# Reading a Hall coefficient from Fermi-surface curvature: an inverse problem for a model of molybdenum

In weak field, a Hall measurement on a cubic metal with electron and hole pockets and one common relaxation time does not count carriers. It weighs the curvature of the Fermi surface with the square of the velocity. Below, this statement is derived and then inverted: from three data, the mean free path in each pocket is found, with its error.

## Conventions and premises

- $e>0$ is the elementary charge, so an electron carries $-e$. Units are SI.
- $\mathbf v=\nabla_k\varepsilon/\hbar$ is the band velocity and $v=|\mathbf v|$. Integrals over $dS$ cover the whole Fermi surface, with $v\neq0$ on it. Both spin directions are counted.
- The crystal has full cubic symmetry, including mirrors that exchange two cubic axes. The relaxation time $\tau$ is the same for all states.
- The electron gas is degenerate, and $\mathbf B=B\hat z$ is weak enough for terms linear in $B$ to suffice.
- $R_H=E_y/(J_xB)$ at $J_y=0$.
- The mean curvature is $H=\tfrac12\nabla_k\cdot(\mathbf v/v)$. An electron sphere of radius $k$ has $\mathbf v$ pointing outward and $H=1/k$. A hole sphere has $\mathbf v$ pointing inward and $H=-1/k$.

## From the Boltzmann equation to curvature

Write the distribution as $f=f_0+(-\partial f_0/\partial\varepsilon)\,\phi$. The magnetic force is perpendicular to $\mathbf v$, so it does not change $\partial f_0/\partial\varepsilon$. To first order in $\mathbf E$, the steady Boltzmann equation becomes

$$\phi=-e\tau\,\mathbf E\cdot\mathbf v+\frac{e\tau}{\hbar}(\mathbf v\times\mathbf B)\cdot\nabla_k\phi .$$

Inserting the first term into the second gives the part linear in $B$:

$$\phi_1=-\frac{e^2\tau^2}{\hbar}(\mathbf v\times\mathbf B)\cdot\nabla_k(\mathbf E\cdot\mathbf v).$$

The current is $\mathbf J=-\dfrac{e}{4\pi^3\hbar}\displaystyle\int\frac{\mathbf v}{v}\,\phi\,dS$. At $B=0$, cubic symmetry replaces $v_x^2$ by $v^2/3$, hence

$$\sigma=\frac{e^2\tau}{12\pi^3\hbar}\int v\,dS .$$

With $K_{ij}=\partial v_j/\partial k_i$, the part linear in $B$ gives

$$\sigma_{xy}=\frac{e^3\tau^2B}{4\pi^3\hbar^2}\int\frac{v_xv_yK_{xy}-v_x^2K_{yy}}{v}\,dS .$$

Cubic symmetry lets us average the integrand over the six ordered pairs of different axes. In the sum over pairs, terms with equal indices would cancel, so they may be added. The numerator becomes

$$\tfrac16\left(\mathbf v\cdot K\mathbf v-v^2\,\mathrm{tr}K\right).$$

Differentiating $\mathbf v/v$ gives $2H=\mathrm{tr}K/v-\mathbf v\cdot K\mathbf v/v^3$. The bracket is therefore $-2v^3H$, and

$$\sigma_{xy}=-\frac{e^3\tau^2B}{12\pi^3\hbar^2}\int v^2H\,dS .$$

The condition $J_y=0$, with $\sigma_{yx}=-\sigma_{xy}$, gives $E_y=\sigma_{xy}E_x/\sigma$. To first order in $B$, $J_x=\sigma E_x$. Thus

$$\boxed{R_H=\frac{\sigma_{xy}}{B\sigma^2}=-\frac{12\pi^3}{e}\,\frac{\int v^2H\,dS}{\left(\int v\,dS\right)^2}}$$

The relaxation time cancels.

## The two-pocket model

Model molybdenum as a cubic metal with one spherical electron pocket and one spherical hole pocket, each centred at a point of full cubic symmetry. Assume compensation: both pockets hold the same carrier density $n$. They then share one radius $k$, with $n=k^3/(3\pi^2)$. Their speeds $v_e$ and $v_h$ may differ. The results below belong to this model.

The two integrals are

$$\int v\,dS=4\pi k^2(v_e+v_h),\qquad \int v^2H\,dS=4\pi k(v_e^2-v_h^2),$$

so that

$$R_H=-\frac{u}{ne},\qquad u=\frac{v_e-v_h}{v_e+v_h}.$$

A positive $R_H$ here means faster holes, not more holes.

## The data

The following values were made for this exercise and rounded as data are. The uncertainties are standard uncertainties, include rounding and are independent.

| Quantity | Value | Uncertainty | Unit |
|---|---|---|---|
| Quantum-oscillation frequency $F$ | 1.61 × 10⁴ | 200 | T |
| Hall coefficient $R_H$ | 1.80 × 10⁻¹⁰ | 5 × 10⁻¹² | m³/C |
| Bulk resistivity $\rho$ at $B=0$ | 5.5 × 10⁻⁸ | 10⁻⁹ | Ω m |

The Hall field was 1 T. The pocket radius is taken to be the same in all three measurements.

**Task.** Find $k$, the speed ratio $v_e/v_h$, and the mean free paths $\lambda_e=v_e\tau$ and $\lambda_h=v_h\tau$. Give their standard uncertainties.

## Inversion

**Step 1: radius.** Onsager's relation links the oscillation frequency to the extremal cross-section $\pi k^2$ by $F=\hbar\pi k^2/(2\pi e)$. Both pockets give the same frequency, and

$$k=\sqrt{\frac{2eF}{\hbar}} .$$

This yields $k$ = 6.99 nm⁻¹ and $n$ = 1.16 × 10²⁸ m⁻³.

**Step 2: speed ratio.** The Hall coefficient gives

$$u=-neR_H,\qquad \frac{v_e}{v_h}=\frac{1+u}{1-u}.$$

The result is $u$ = -0.333. It satisfies $|u|<1$, as two positive speeds require. The speed ratio is 0.500.

**Step 3: mean free paths.** The conductivity of the two spheres is

$$\frac1\rho=\frac{e^2k^2}{3\pi^2\hbar}(\lambda_e+\lambda_h).$$

Since $\tau$ is common, $\lambda_e/\lambda_h=v_e/v_h$. Therefore

$$\lambda_{e}=\frac{3\pi^2\hbar}{2e^2k^2\rho}(1+u),\qquad \lambda_{h}=\frac{3\pi^2\hbar}{2e^2k^2\rho}(1-u).$$

The values are $\lambda_e$ = 15.1 nm and $\lambda_h$ = 30.1 nm. The data fix these products of speed and time, but not $v_e$, $v_h$ and $\tau$ separately: multiplying both speeds by a factor and dividing $\tau$ by it changes none of the three data.

Step 3 is plotted here for a varying Hall coefficient, with $F$ = 1.61 × 10⁴ T and $\rho$ = 5.5 × 10⁻⁸ Ω m held fixed. The two mean free paths are equal at $R_H=0$, and a positive $R_H$ lengthens the hole path by as much as it shortens the electron path. The vertical line marks the measured $R_H$, where the two inferred paths are read off.

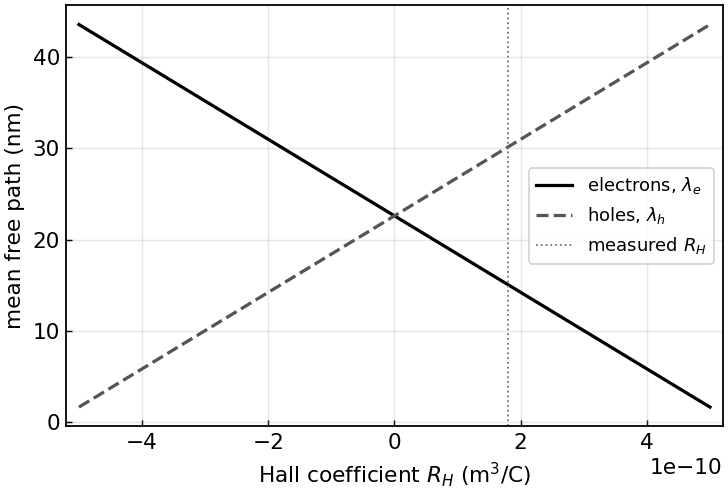

**Step 4: field check.** Each further order in $B$ brings a factor of size $eB\lambda/(\hbar k)$. For the longer path, that of the holes, it is 0.0065, much less than 1. The weak-field premise is consistent with the inferred parameters.

## How the data errors carry through

For small errors, take logarithmic differentials. Since $k^2\propto F$ and $n\propto F^{3/2}$,

$$\frac{\delta u}{u}=\frac{\delta R_H}{R_H}+\frac32\frac{\delta F}{F}.$$

Differentiating the mean free paths gives

$$\frac{\delta\lambda_e}{\lambda_e}=-\left[1-\frac{3u}{2(1+u)}\right]\frac{\delta F}{F}-\frac{\delta\rho}{\rho}+\frac{u}{1+u}\frac{\delta R_H}{R_H},$$

$$\frac{\delta\lambda_h}{\lambda_h}=-\left[1+\frac{3u}{2(1-u)}\right]\frac{\delta F}{F}-\frac{\delta\rho}{\rho}-\frac{u}{1-u}\frac{\delta R_H}{R_H}.$$

For the speed ratio $q=v_e/v_h$, the resistivity drops out:

$$\frac{\delta q}{q}=\frac{2u}{1-u^2}\left(\frac{\delta R_H}{R_H}+\frac32\frac{\delta F}{F}\right).$$

The errors are independent, so the contributions of $F$, $\rho$ and $R_H$ add in quadrature. Their magnitudes, in percent, are:

| Result | from $F$ | from $\rho$ | from $R_H$ | total |
|---|---|---|---|---|
| $\lambda_e$ | 2.2 | 1.8 | 1.4 | 3.2 |
| $\lambda_h$ | 0.78 | 1.8 | 0.69 | 2.1 |

The largest contribution to the error of $\lambda_e$ comes from the oscillation frequency; for $\lambda_h$ it comes from the resistivity. With $u<0$, a larger $F$ lowers $\lambda_e$ twice: it raises $k^2$ and makes $u$ more negative. For $\lambda_h$ the two effects oppose each other.

## Answer

| Parameter | Inferred value | Standard uncertainty |
|---|---|---|
| $k$ (nm⁻¹) | 6.99 | 0.04 |
| $v_e/v_h$ | 0.500 | 0.013 |
| $\lambda_e$ (nm) | 15.1 | 0.5 |
| $\lambda_h$ (nm) | 30.1 | 0.6 |

Reading the same Hall coefficient with the one-band formula $1/(eR_H)$ would give a hole density of 3.47 × 10²⁸ m⁻³. This exceeds the model's hole density by the factor $1/|u|$ = 3.00.